# Coulomb gap and hopping crossover in amorphous indium oxide

## Problem

An insulating amorphous indium oxide film is 300 nm thick. Model it with three assumed parameters: relative permittivity $\kappa$ = 10, localization length $\xi$ = 2 nm (wave functions decay as $e^{-r/\xi}$), and a constant density of localized states without interactions, $g_0$ = 10¹⁹ eV⁻¹ cm⁻³.

Find the Coulomb gap half-width, the temperature at which the Mott and Efros–Shklovskii (ES) hop energies match, and the hop energy and length at 2 K.

## Solution

Use SI units, measure energies from the Fermi level, and define $K=e^2/(4\pi\varepsilon)$ with $\varepsilon=\kappa\varepsilon_0$. Take a three-dimensional density of states $g(E)$ symmetric about $E=0$.

### 1. The gap

The ground state is stable against moving one electron from an occupied site at $-E'$ to an empty site at $E$, a distance $r$ away, if

$$E+E'-K/r\ge 0.$$

Occupied sites are therefore excluded within a radius $K/(E+E')$. As a mean-field closure, treat sites as Poisson distributed and assign half of each forbidden pair to either partner:

$$g(E)=g_0\exp\left[-\frac12\,\frac{4\pi K^3}{3}\int_0^\infty\frac{g(E')\,dE'}{(|E|+E')^3}\right].$$

Try $g=AE^2$ at small $E$. The integral then grows as $-A\ln|E|$, giving $g\propto|E|^{2\pi K^3A/3}$. Self-consistency requires this exponent to be 2, so $A=3/(\pi K^3)$:

$$g(E)=\frac{3}{\pi}\frac{(4\pi\varepsilon)^3E^2}{e^6}.$$

Join the two limits as $g=\min(AE^2,g_0)$. The gap half-width is $\Delta=\sqrt{g_0/A}$.

### 2. Hopping laws

For hops of length $r$ and energy $W$, take $\ln\sigma=\text{const}-S$, where $\sigma$ is the conductivity and $S\gg1$ is the minimum of

$$\frac{2r}{\xi}+\frac{W}{k_BT}.$$

Use the ground-state $g$ and require one empty site within reach:

$$\frac{4\pi r^3}{3}\int_0^W g\,dE=1.$$

The coefficients of $T_{ES}$ and $T_M$ below belong to this criterion.

**ES law ($W\le\Delta$).** The criterion gives $W=cK/r$ with $c=(3/4)^{1/3}$. Minimizing yields $r^2=cK\xi/(2k_BT)$ and $S=4r/\xi$, hence

$$S=\left(\frac{T_{ES}}{T}\right)^{1/2},\quad k_BT_{ES}=\frac{8cK}{\xi},\quad W_{ES}=\frac{k_BT}{2}\left(\frac{T_{ES}}{T}\right)^{1/2}.$$

**Mott law ($W\gg\Delta$).** Setting $g=g_0$ gives $W=3/(4\pi g_0r^3)$. Minimizing yields $r^4=9\xi/(8\pi g_0k_BT)$ and $S=8r/(3\xi)$, hence

$$S=\left(\frac{T_M}{T}\right)^{1/4},\quad k_BT_M=\frac{512}{9\pi g_0\xi^3},\quad W_M=\frac{k_BT}{4}\left(\frac{T_M}{T}\right)^{1/4}.$$

### 3. Crossover

Setting $W_{ES}=W_M$ and raising to the fourth power gives $T_{ES}^2/(16T^2)=T_M/(256T)$, so

$$\boxed{T_c=\frac{16\,T_{ES}^2}{T_M}}$$

The common hop energy is $\sqrt{27\pi g_0K^3}=9\Delta$, so $T_c$ marks where the extrapolated ES hop energy meets Mott's. Since $W_{ES}\propto T^{1/2}$, the ES premise $W\le\Delta$ holds for $T\le T_c/81$.

### 4. Numbers for the model film

- $K$ = 0.144 eV nm, so $A$ = 320 eV⁻³ nm⁻³.
- With $g_0$ = 0.0100 eV⁻¹ nm⁻³, $\Delta=\sqrt{g_0/A}$ = **5.59 meV**.
- $k_BT_{ES}$ = 8 × 0.909 × 0.144 eV nm / (2 nm) = 0.523 eV, so $T_{ES}$ = 6070 K.
- $g_0\xi^3$ = 0.0800 eV⁻¹, so $k_BT_M$ = 226 eV and $T_M$ = 2.63 × 10⁶ K.
- $T_c$ = 16 × (6070 K)² / (2.63 × 10⁶ K) = **225 K**.

The temperature 2 K lies below $T_c/81$ = 2.77 K, so the ES law applies, with $S$ = 55.1. The hop energy is $k_BTS/2$ = **4.75 meV**, inside the gap. The hop length is $S\xi/4$ = **27.6 nm**, less than a tenth of the thickness, consistent with the three-dimensional premise.

How does the hop energy pass from one law to the other as the film warms? The plot compares $W_{ES}$ and $W_M$, at fixed $\kappa$ = 10, $\xi$ = 2 nm and $g_0$ = 10¹⁹ eV⁻¹ cm⁻³, with the energy that minimizes $S$ for the joined $g=\min(AE^2,g_0)$, which is $W_M+2\Delta/3$ above the gap because there $\int_0^W g\,dE=g_0(W-2\Delta/3)$. This energy follows the ES law until it reaches $\Delta$ at 2.77 K, then bends toward the Mott law and is already close to it at $T_c$ = 225 K, where the two limiting laws cross.

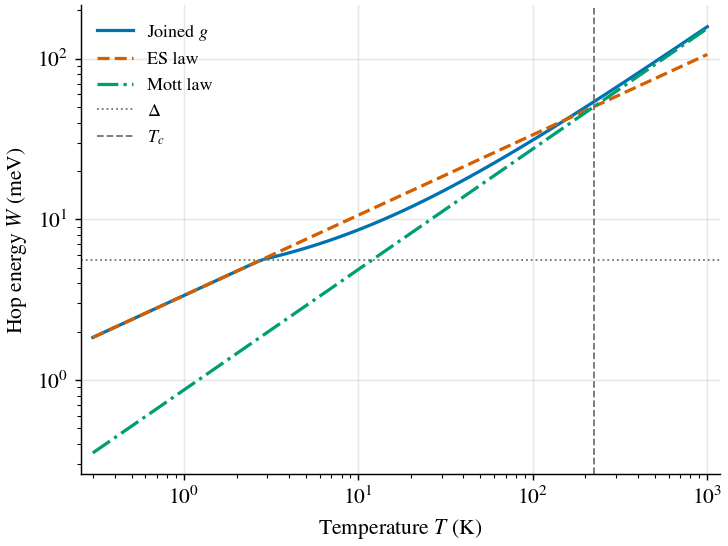

